# Residual Cu at saturable cavity walls in Si: a miscounted area

My first attempt below is **wrong**: it counts the binding sites of a cavity layer on the projected wafer area instead of on the internal walls.

## Premises

I take a Si wafer of thickness $W$ = 0.75 mm at 700 °C ($T$ = 973.15 K). It holds Cu at a total concentration $C_t$ = 10¹⁶ cm$^{-3}$, averaged over the wafer volume. I represent the result of helium-ion implantation by a buried layer of cavities, and I want the concentration $C$ that stays dissolved at equilibrium. My premises are:

- Cu neither enters nor leaves the wafer, and no silicide forms.
- The cavity walls are the sole sinks; the outer faces bind no Cu.
- Dissolved Cu is a dilute ideal solution, uniform through the wafer.
- Wall sites are identical and independent, and each holds at most one atom.
- The cavities are separate spheres of one fixed radius. I do not subtract their volume from that of the wafer.

The following parameters are assumed, so the numerical results belong to this model and are not measured properties of Cu in Si.

| Assumed parameter | Value |
|---|---|
| Cavity radius $r$ | 10 nm |
| Cavities per volume of the layer, $N_c$ | 2 × 10¹⁶ cm$^{-3}$ |
| Thickness of the layer, $h$ | 200 nm |
| Sites per area of wall, $n_s$ | 5 × 10¹⁴ cm$^{-2}$ |
| Solution sites per volume, $N_0$ | 5 × 10²² cm$^{-3}$ |
| Binding free energy relative to a solution site, $E_b$ | 2.0 eV |

With the energy zero at a solution site, the chemical potential of Cu is $\mu=k_BT\ln(C/N_0)$. An occupied wall site has free energy $-E_b$, so its statistical weight relative to an empty one is $e^{(\mu+E_b)/k_BT}=C/K$. The occupied fraction is then the Langmuir isotherm

$$\theta=\frac{C}{K+C},\qquad K=N_0\,e^{-E_b/k_BT}. \tag{1}$$

In this convention the Langmuir constant $K$ is a concentration, the one at which half the sites are filled. Here $K$ = 2.19 × 10¹² cm$^{-3}$. I write $S$ for the number of wall sites per wafer area and $B=S/W$ for their number per wafer volume. A subscript $w$ marks quantities from the wrong attempt.

## The wrong attempt

I reason that the cavity layer extends across the whole wafer, so that each unit of wafer area offers one unit of binding surface:

$$S_w=n_s. \qquad\text{(wrong)} \tag{2}$$

This gives a capacity $B_w=n_s/W$ = 6.67 × 10¹⁵ cm$^{-3}$. I divide the Cu between solution and walls,

$$C_t=C_w+B_w\,\frac{C_w}{K+C_w}, \tag{3}$$

multiply by $K+C_w$, and take the positive root of the resulting quadratic:

$$C_w=\tfrac12\left[\sqrt{b_w^2+4KC_t}-b_w\right],\qquad b_w=K+B_w-C_t. \tag{4}$$

The **wrong answer** is $C_w$ = 3.34 × 10¹⁵ cm$^{-3}$, with a wall occupancy $\theta_w$ = 0.9993. It says that the walls are saturated and that 33.4 % of the Cu stays in solution.

## The symptom

Substituting $C_w$ back into (3) cannot expose the mistake, because (4) solves that balance whatever capacity I put into it. I need checks that use the cavities themselves.

**The answer survives removal of the cavities.** None of $r$, $N_c$ and $h$ appears in (4). If I let $N_c\to0$, the wafer has no sinks, and conservation of Cu requires $C=C_t$. Equation (4) still takes 66.6 % of the Cu out of solution and binds it to walls that do not exist.

**The walls would hold more Cu than the wafer contains.** One cavity has $4\pi r^2n_s$ = 6280 sites, and there are $N_ch$ = 4.00 × 10¹¹ cavities per cm$^2$ of wafer. If the dissolved concentration were $C_w$, equation (1) would fill the sites of each cavity to the fraction $\theta_w$. The bound Cu per wafer area would be

$$Q_{\text{wall}}=(N_ch)(4\pi r^2n_s)\,\theta_w,$$

which is 2.51 × 10¹⁵ cm$^{-2}$. The entire inventory is $C_tW$ = 7.50 × 10¹⁴ cm$^{-2}$. The walls alone would carry 3.35 times the Cu available, so $C_w$ is not the equilibrium value for this wafer.

## The faulty line

The fault is in (2). The density $n_s$ counts sites per area of **wall**, whereas $S$ counts sites per area of **wafer**. Both have the unit cm$^{-2}$, so a dimensional check passes. The conversion between them is the dimensionless ratio

$$a=\frac{\text{total internal wall area}}{\text{projected wafer area}},$$

and in writing (2) I set $a=1$ without calculating it.

## The mended derivation

A piece of wafer with projected area $A$ contains $N_chA$ cavities, each with wall area $4\pi r^2$. Dividing their total area by $A$ gives

$$a=4\pi r^2N_ch=\frac{3\phi h}{r},\qquad S=a\,n_s, \tag{5}$$

where $\phi=\tfrac43\pi r^3N_c$ is the void fraction of the layer. The assumed geometry has $\phi$ = 8.38 % and $a$ = 5.03. Hence $S$ = 2.51 × 10¹⁵ cm$^{-2}$ and $B$ = 3.35 × 10¹⁶ cm$^{-3}$.

Conservation of Cu per wafer area reads

$$C_tW=CW+S\,\frac{C}{K+C}. \tag{6}$$

I divide by $W$ and multiply by $K+C$ to obtain $(C_t-C)(K+C)=(S/W)\,C$. Collecting powers of $C$ gives

$$\boxed{\,C^2+\left(K+\frac{S}{W}-C_t\right)C-KC_t=0,\qquad S=4\pi r^2N_ch\,n_s\,} \tag{7}$$

The product of the two roots is $-KC_t<0$, so one is positive and one negative. The left side equals $-KC_t$ at $C=0$ and $BC_t$ at $C=C_t$, so the positive root lies between these concentrations. It is

$$C=\tfrac12\left[\sqrt{b^2+4KC_t}-b\right],\qquad b=K+B-C_t. \tag{8}$$

Under the premises listed at the start, the residual dissolved Cu is **$C$ = 9.33 × 10¹¹ cm$^{-3}$**, or 0.00933 % of the total. The wall occupancy is $\theta$ = 0.298, so most sites are empty.

Both checks now succeed. For $N_c\to0$, $S$ vanishes and (7) factors into $(C-C_t)(C+K)=0$, whose positive root is $C_t$. Counting cavity by cavity puts 99.991 % of the inventory on the walls, and the dissolved Cu makes up the rest.

## The size of the error

The slip makes the capacity too small by the factor $a$ = 5.03, but it makes the residual Cu too large by the factor **$C_w/C$ = 3580**.

The direction follows from differentiating (7) with respect to $B$ at fixed $K$ and $C_t$:

$$\frac{\partial C}{\partial B}=-\frac{C}{2C+b}=-\frac{C}{\sqrt{b^2+4KC_t}}<0.$$

The slip therefore overestimates $C$ when $a>1$, as here, and underestimates it for a sparse layer with $a<1$.

To explain the magnitude I expand the square root in (8). For $K\ll|B-C_t|$ and $4KC_t\ll(B-C_t)^2$ this gives

$$C\simeq\frac{KC_t}{B-C_t}\quad(C_t<B),\qquad C\simeq C_t-B\quad(C_t>B). \tag{9}$$

Below capacity the residual is proportional to $K$. Above capacity it is the excess that the walls cannot hold, and $K$ drops out at leading order. My wafer has $B_w<C_t<B$, so the slip moves it from the first regime into the second. Dividing the two forms gives

$$\frac{C_w}{C}\simeq\frac{(C_t-B_w)(B-C_t)}{KC_t}. \tag{10}$$

This evaluates to 3571, against 3576 from the full roots.

Keeping the same cavities and the premise that no silicide forms, I vary the Cu load in (4) and (8):

| $C_t$ (cm$^{-3}$) | Wrong $C_w$ (cm$^{-3}$) | Mended $C$ (cm$^{-3}$) | $C_w/C$ |
|---|---|---|---|
| 10¹⁴ | 3.34 × 10¹⁰ | 6.57 × 10⁹ | 5.09 |
| 3 × 10¹⁵ | 1.79 × 10¹² | 2.16 × 10¹¹ | 8.31 |
| 10¹⁶ | 3.34 × 10¹⁵ | 9.33 × 10¹¹ | 3580 |
| 2 × 10¹⁶ | 1.33 × 10¹⁶ | 3.25 × 10¹² | 4110 |
| 10¹⁷ | 9.33 × 10¹⁶ | 6.65 × 10¹⁶ | 1.40 |

As $C_t\to0$, equation (7) gives $C/C_t\to K/(K+B)$. The error factor then tends to $(K+B)/(K+B_w)$, which is close to $a$ because $K\ll B_w$. For loads above $B$ both calculations saturate the walls, and the factor $(C_t-B_w)/(C_t-B)$ falls toward 1 as the load grows.

At which loads does the miscounted area matter most? I plot $C_w$ from (4) and $C$ from (8) against $C_t$ for the same cavities at 700 °C, together with the line $C=C_t$ of a wafer without sinks. Each result climbs steeply as the load passes its own capacity, $B_w$ = 6.67 × 10¹⁵ cm$^{-3}$ or $B$ = 3.35 × 10¹⁶ cm$^{-3}$, so the two lie orders of magnitude apart between these loads, where only the wrong calculation has saturated the walls.

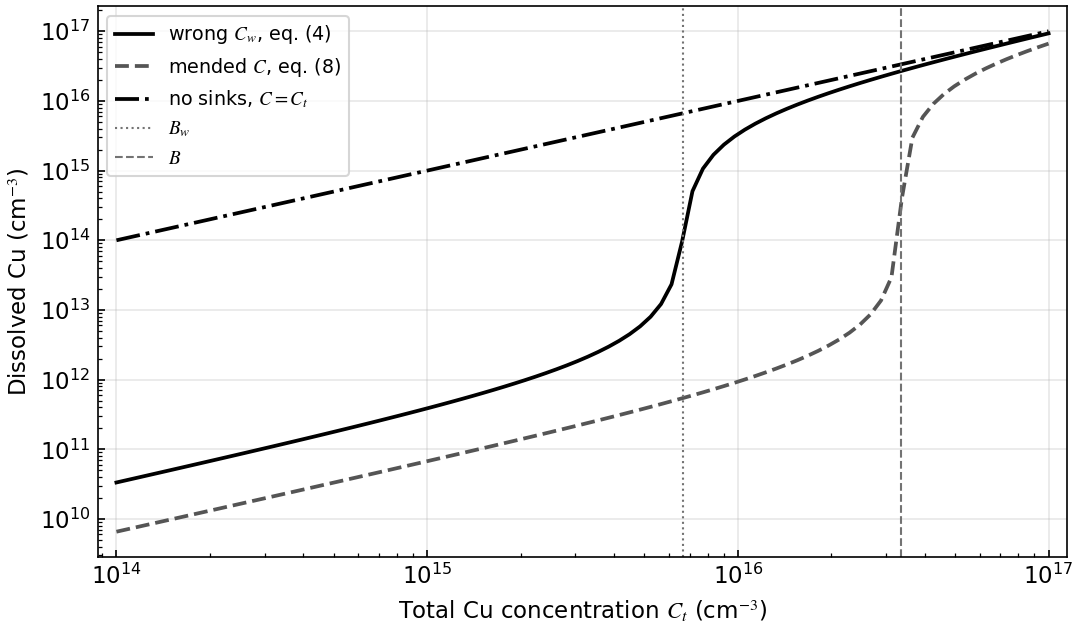

Between the two capacities, I write the right side of (10) as $(B+B_w-C_t-BB_w/C_t)/K$. Its derivative with respect to $C_t$ vanishes at $C_t=\sqrt{BB_w}$ = 1.49 × 10¹⁶ cm$^{-3}$. At that load the error factor reaches its maximum, $(\sqrt B-\sqrt{B_w})^2/K$ = 4690.